# Fractional Langevin equation driven by fractional Gaussian noise

## Premises and conventions

**P1. Model.** A classical particle of mass $m$, position $x$ and velocity $v=p/m$ moves in one dimension without external force. It is coupled to harmonic phonon modes $(q_j,p_j)$ with masses $m_j$, frequencies $\omega_j$ and couplings $c_j$:

$$\mathcal H=\frac{p^2}{2m}+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}Q_j^2\right],\qquad Q_j=q_j-\frac{c_jx}{m_j\omega_j^2}.$$

**P2. Bath.** In the continuum limit the spectral density is sub-Ohmic at all frequencies:

$$J(\omega)\equiv\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=\gamma\sin\frac{\pi a}{2}\;\omega^a,\qquad 0<a<1 .$$

The constant $\gamma>0$ has the unit $\mathrm{kg\,s}^{a-2}$. Frequency integrals are defined with a factor $e^{-\varepsilon\omega}$ and the limit $\varepsilon\to0^+$.

**P3. Initial state.** At $t=0$ the particle is at $x=0$. Its momentum and the bath variables have the canonical distribution $\propto e^{-\mathcal H/k_BT}$ at temperature $T$. Angle brackets denote averages over this distribution.

The Laplace transform is $\hat f(s)=\int_0^\infty e^{-st}f(t)\,dt$. The Mittag-Leffler functions are

$$E_{\mu,\nu}(z)=\sum_{n=0}^\infty\frac{z^n}{\Gamma(\mu n+\nu)},\qquad E_\mu=E_{\mu,1}.$$

*Fractional Brownian motion* with Hurst exponent $H$ is a zero-mean Gaussian process that starts at zero and has a mean-square increment proportional to $|t-t'|^{2H}$. *Fractional Gaussian noise* is its time derivative in the sense of distributions. The abbreviations used below are

$$b=2-a,\qquad \tau=\left(\frac m\gamma\right)^{1/b},\qquad \ell^2=\frac{k_BT}{m}\tau^2=\frac{k_BT}{\gamma}\tau^a,\qquad u=\frac t\tau .$$

## Statement

Under P1–P3 the following results hold for $t,t'\ge0$.

**(A) Equation of motion.** The particle obeys the fractional Langevin equation

$$m\dot v(t)=-\int_0^tK(t-t')\,v(t')\,dt'+\xi(t),\qquad K(t)=\frac{\gamma\,t^{-a}}{\Gamma(1-a)}. \tag{1}$$

The force $\xi$ is fractional Gaussian noise with Hurst exponent $1-a/2$. It is independent of $v(0)$ and satisfies the fluctuation–dissipation relation

$$\langle\xi(t)\xi(t')\rangle=k_BT\,K(|t-t'|). \tag{2}$$

**(B) Velocity correlation and displacement.** The velocity is a stationary Gaussian process, and

$$C_v(t)\equiv\langle v(t'+t)v(t')\rangle=\frac{k_BT}{m}\,E_{2-a}\!\left(-\frac\gamma m t^{2-a}\right), \tag{3}$$

$$M(t)\equiv\langle x^2(t)\rangle=\frac{2k_BT}{m}\,t^2E_{2-a,3}\!\left(-\frac\gamma m t^{2-a}\right). \tag{4}$$

**(C) Long times.** For $t/\tau\to\infty$ the motion is subdiffusive and the velocity correlation has a negative power-law tail:

$$M(t)\sim M_0(t)\equiv\frac{2k_BT\,t^a}{\gamma\,\Gamma(1+a)},\qquad C_v(t)\sim\frac{k_BT\,t^{a-2}}{\gamma\,\Gamma(a-1)} . \tag{5}$$

**(D) Overdamped limit.** For $m\to0$ at fixed $\gamma$ and $T$, the finite-dimensional distributions of $x(t)$ tend to those of fractional Brownian motion with $H=a/2$. Two successive steps of equal duration then have the correlation coefficient

$$\rho_0=2^{a-1}-1, \tag{6}$$

which is negative and independent of that duration.

## Proof

### 1. Elimination of the bath

Hamilton's equations give

$$m\dot v=\sum_jc_jQ_j,\qquad \dot Q_j=\frac{p_j}{m_j}-\frac{c_jv}{m_j\omega_j^2},\qquad \dot p_j=-m_j\omega_j^2Q_j .$$

The last two equations describe a driven oscillator, with the solution

$$Q_j(t)=Q_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt-\frac{c_j}{m_j\omega_j^2}\int_0^t\cos[\omega_j(t-t')]\,v(t')\,dt' .$$

Insertion into the first equation produces the form (1), with

$$\xi(t)=\sum_jc_j\left[Q_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt\right],$$

$$K(t)=\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt=\frac2\pi\int_0^\infty\frac{J(\omega)}{\omega}\cos\omega t\,d\omega .$$

For $t>0$, Euler's integral for the gamma function gives

$$\int_0^\infty\omega^{a-1}e^{-\varepsilon\omega}\cos\omega t\,d\omega=\Gamma(a)\,\mathrm{Re}\,(\varepsilon-it)^{-a}\;\longrightarrow\;\Gamma(a)\cos\frac{\pi a}{2}\;t^{-a}.$$

With P2 this yields $K(t)=\gamma\,\Gamma(a)\sin(\pi a)\,t^{-a}/\pi$. The reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$ turns it into the kernel in (1).

### 2. Statistics of the noise

By P3, the variables $v(0)$, $Q_j(0)$ and $p_j(0)$ are independent zero-mean Gaussians with variances $k_BT/m$, $k_BT/(m_j\omega_j^2)$ and $m_jk_BT$. The force $\xi$ is linear in the bath variables, so it is Gaussian, has zero mean and is independent of $v(0)$. Its covariance is

$$\langle\xi(t)\xi(t')\rangle=k_BT\sum_j\frac{c_j^2}{m_j\omega_j^2}\left(\cos\omega_jt\cos\omega_jt'+\sin\omega_jt\sin\omega_jt'\right),$$

which is (2) by the addition theorem for the cosine. The impulse $B(t)=\int_0^t\xi(t')\,dt'$ therefore has the mean-square increment

$$\langle[B(t'+t)-B(t')]^2\rangle=2k_BT\int_0^t(t-w)K(w)\,dw=\frac{2k_BT\gamma\,t^{2-a}}{\Gamma(3-a)} .$$

Thus $B$ is fractional Brownian motion with Hurst exponent $1-a/2$, and (A) is proved.

### 3. Solution for the velocity

For $\lambda>-1$ the transform of $t^\lambda/\Gamma(\lambda+1)$ is $s^{-\lambda-1}$, so $\hat K(s)=\gamma s^{a-1}$. By the convolution theorem, (1) becomes

$$\hat v(s)=\hat G(s)\left[v(0)+\frac{\hat\xi(s)}{m}\right],\qquad \hat G(s)=\frac1{s+\hat K(s)/m}=\frac{s^{1-a}}{s^b+\tau^{-b}} . \tag{7}$$

For real $s>1/\tau$ the geometric series $\hat G=\sum_n(-1)^n\tau^{-bn}s^{-bn-1}$ converges absolutely, which permits inversion term by term:

$$G(t)=\sum_{n=0}^\infty\frac{(-1)^n(t/\tau)^{bn}}{\Gamma(bn+1)}=E_b(-u^b). \tag{8}$$

The velocity and the position are linear in $v(0)$ and $\xi$, so both are zero-mean Gaussian processes.

### 4. Stationarity

Splitting the quadrant $t,t'>0$ along its diagonal gives, for a Laplace-transformable function $f$,

$$\int_0^\infty\!\!\int_0^\infty e^{-st-s't'}f(|t-t'|)\,dt\,dt'=\frac{\hat f(s)+\hat f(s')}{s+s'} . \tag{9}$$

Now multiply (7) at $s$ and at $s'$ and average. The cross terms vanish because $v(0)$ and $\xi$ are independent, and (2) and (9) supply the noise term:

$$\langle\hat v(s)\hat v(s')\rangle=\frac{k_BT}{m}\,\hat G(s)\hat G(s')\left[1+\frac{\hat K(s)+\hat K(s')}{m(s+s')}\right].$$

By (7) the bracket equals $[1/\hat G(s)+1/\hat G(s')]/(s+s')$. Hence

$$\langle\hat v(s)\hat v(s')\rangle=\frac{k_BT}{m}\,\frac{\hat G(s)+\hat G(s')}{s+s'} .$$

Comparison with (9) and uniqueness of the Laplace transform give $\langle v(t)v(t')\rangle=(k_BT/m)\,G(|t-t'|)$. A zero-mean Gaussian process whose covariance depends on the time difference alone is stationary. Together with (8), this proves (3).

### 5. Mean-square displacement

Since $x(t)=\int_0^tv(t')\,dt'$ and $v$ is stationary,

$$\langle[x(t'+t)-x(t')]^2\rangle=M(t)=2\int_0^t(t-w)\,C_v(w)\,dw . \tag{10}$$

The series (8) converges uniformly on bounded intervals, and

$$\int_0^t\frac{(t-w)\,w^{bn}}{\Gamma(bn+1)}\,dw=\frac{t^{bn+2}}{\Gamma(bn+3)} .$$

Summation over $n$ gives (4) and completes (B). The term $n=0$ shows that the motion is ballistic for $t/\tau\to0$, with $M\sim k_BTt^2/m$.

### 6. Long times

Define $g(u)=G(t)$ and $y(u)=M(t)/2\ell^2$. By (7) and (10), their transforms with respect to $u$, with the variable $\sigma=s\tau$, are

$$\hat g=\frac{\sigma^{1-a}}{1+\sigma^b},\qquad \hat y=\frac{\hat g}{\sigma^2}=\sigma^{-1-a}-\frac{\sigma^{1-2a}}{1+\sigma^b}.$$

The first term of $\hat y$ inverts to $u^a/\Gamma(1+a)$. For $\hat g$ and for the second term of $\hat y$, cut the $\sigma$ plane along the negative real axis and fold the inversion contour around the cut. The large arcs contribute zero by Jordan's lemma. The small circle around the origin contributes zero because the exponents $1-a$ and $1-2a$ exceed $-1$.

There are two poles, $\sigma_\pm=e^{\pm i\theta}$ with $\theta=\pi/b$. The residues there are $1/b$ for $\hat g$ and $1/(b\sigma_\pm^2)$ for $\hat y$. For either function $\hat f$ under the contour integral, the cut contributes $-\pi^{-1}\int_0^\infty e^{-ru}\,\mathrm{Im}\hat f(re^{i\pi})\,dr$. With

$$D(r)=|1+r^be^{-i\pi a}|^2=(r^b+\cos\pi a)^2+\sin^2\pi a,$$

the results are

$$g(u)=\frac2b\,e^{u\cos\theta}\cos(u\sin\theta)-\frac{\sin\pi a}{\pi}\int_0^\infty\frac{e^{-ru}\,r^{1-a}}{D(r)}\,dr, \tag{11}$$

$$y(u)=\frac{u^a}{\Gamma(1+a)}+\frac2b\,e^{u\cos\theta}\cos(u\sin\theta-2\theta)+\frac1\pi\int_0^\infty e^{-ru}\,r^{1-2a}\,\frac{\sin2\pi a+r^b\sin\pi a}{D(r)}\,dr. \tag{12}$$

Because $1<b<2$, one has $\cos\theta<0$, and the pole terms decay exponentially. The numerator of the fraction in the last integral is the imaginary part of $e^{2\pi ia}(1+r^be^{-i\pi a})$, so its modulus is at most $\sqrt D$. Since $D\ge\sin^2\pi a$,

$$\left|y(u)-\frac{u^a}{\Gamma(1+a)}\right|\le\frac2b\,e^{u\cos\theta}+\frac{\Gamma(2-2a)}{\pi\sin\pi a}\,u^{2a-2}. \tag{13}$$

The right side tends to zero as $u\to\infty$. As $2\ell^2u^a/\Gamma(1+a)=M_0(t)$, the first part of (5) follows.

In (11), substitute $r=z/u$. The factor $1/D$ is bounded and tends to 1 at fixed $z$, so dominated convergence and the reflection formula give

$$g(u)\sim-\frac{\sin\pi a}{\pi}\,\Gamma(2-a)\,u^{a-2}=\frac{u^{a-2}}{\Gamma(a-1)}<0 .$$

Multiplication by $k_BT/m$ gives the second part of (5), and (C) is proved.

### 7. Overdamped limit and step correlation

Expanding the square in (10) gives the covariance

$$\langle x(t)x(t')\rangle=\tfrac12\left[M(t)+M(t')-M(|t-t'|)\right].$$

Let $m\to0$ at fixed $\gamma$, $T$ and $t>0$. Then $\tau\to0$, $\ell\to0$ and $u\to\infty$, so (13) implies $M(t)\to M_0(t)$ and

$$\langle x(t)x(t')\rangle\to\frac{k_BT}{\gamma\,\Gamma(1+a)}\left(t^a+t'^{\,a}-|t-t'|^a\right).$$

Zero-mean Gaussian distributions converge when their covariances do. The limiting process has the mean-square increment $M_0(|t-t'|)\propto|t-t'|^a$, so it is fractional Brownian motion with $2H=a$.

Let $\delta_1$ and $\delta_2$ be the displacements in two adjacent intervals, each of duration $\Delta$. By (10), each has the variance $M(\Delta)$, and their sum has the variance $M(2\Delta)=2M(\Delta)+2\langle\delta_1\delta_2\rangle$. At any mass their correlation coefficient is therefore

$$\rho(\Delta)=\frac{\langle\delta_1\delta_2\rangle}{M(\Delta)}=\frac{M(2\Delta)}{2M(\Delta)}-1. \tag{14}$$

Replacing $M$ by its limit $M_0\propto t^a$ gives (6) and proves (D). At fixed mass, (14) tends to 1 for $\Delta/\tau\to0$ by the ballistic law, and to $\rho_0$ for $\Delta/\tau\to\infty$ by (5).

## Numerical illustration

Consider a model particle in a sub-Ohmic phonon bath at $T$ = 300 K. The assumed parameters are the exponent $a$ = 0.4, the mass $m$ = 100 amu and the time scale $\tau$ = 1 ps. They correspond to $\gamma=m\tau^{-b}$ = 2.63 × 10⁻⁶ $\mathrm{kg\,s}^{-8/5}$ and $\ell$ = 0.158 nm. The noise has the Hurst exponent 0.80, and the overdamped position has $H$ = 0.20.

The first three rows of the table are computed from the series (3) and (4), and the last two from the integrals (11) and (12). The column $M_0$ follows from (5), and the last column from (14) with $\Delta=t$.

| $t$ (ps) | $mC_v/k_BT$ | $M$ (nm²) | $M_0$ (nm²) | $\rho$ |
|---|---|---|---|---|
| 0.1 | 0.983 | 2.48 × 10⁻⁴ | 0.0224 | 0.985 |
| 1 | 0.418 | 0.0215 | 0.0562 | 0.487 |
| 3 | −0.404 | 0.0977 | 0.0873 | −0.407 |
| 10 | −0.0332 | 0.143 | 0.141 | −0.346 |
| 100 | −1.70 × 10⁻⁴ | 0.355 | 0.355 | −0.340 |

In this model the velocity correlation and the step correlation both change from positive to negative between 1 ps and 3 ps. At 100 ps the root-mean-square displacement is 0.596 nm. There $M$ agrees with $M_0$, and $\rho$ with the overdamped value $\rho_0$ = −0.340, to better than one part in a thousand.

The time $t$ runs through the crossover at $\tau$ = 1 ps in the figure, which shows the mean-square displacement on logarithmic axes for $a$ = 0.4, $m$ = 100 amu and $T$ = 300 K. For $t\ll\tau$, $M$ follows the ballistic law $k_BT\,t^2/m$ and lies far below $M_0$. It overshoots $M_0$ slightly at a few $\tau$ and then settles onto this subdiffusive law, which grows as $t^a$.

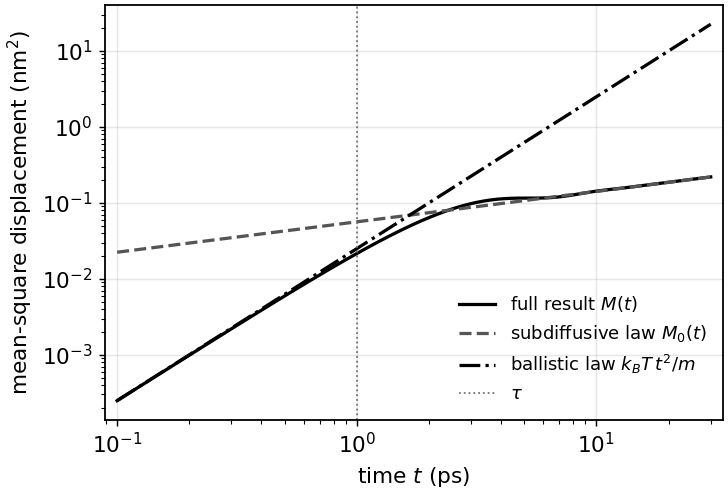

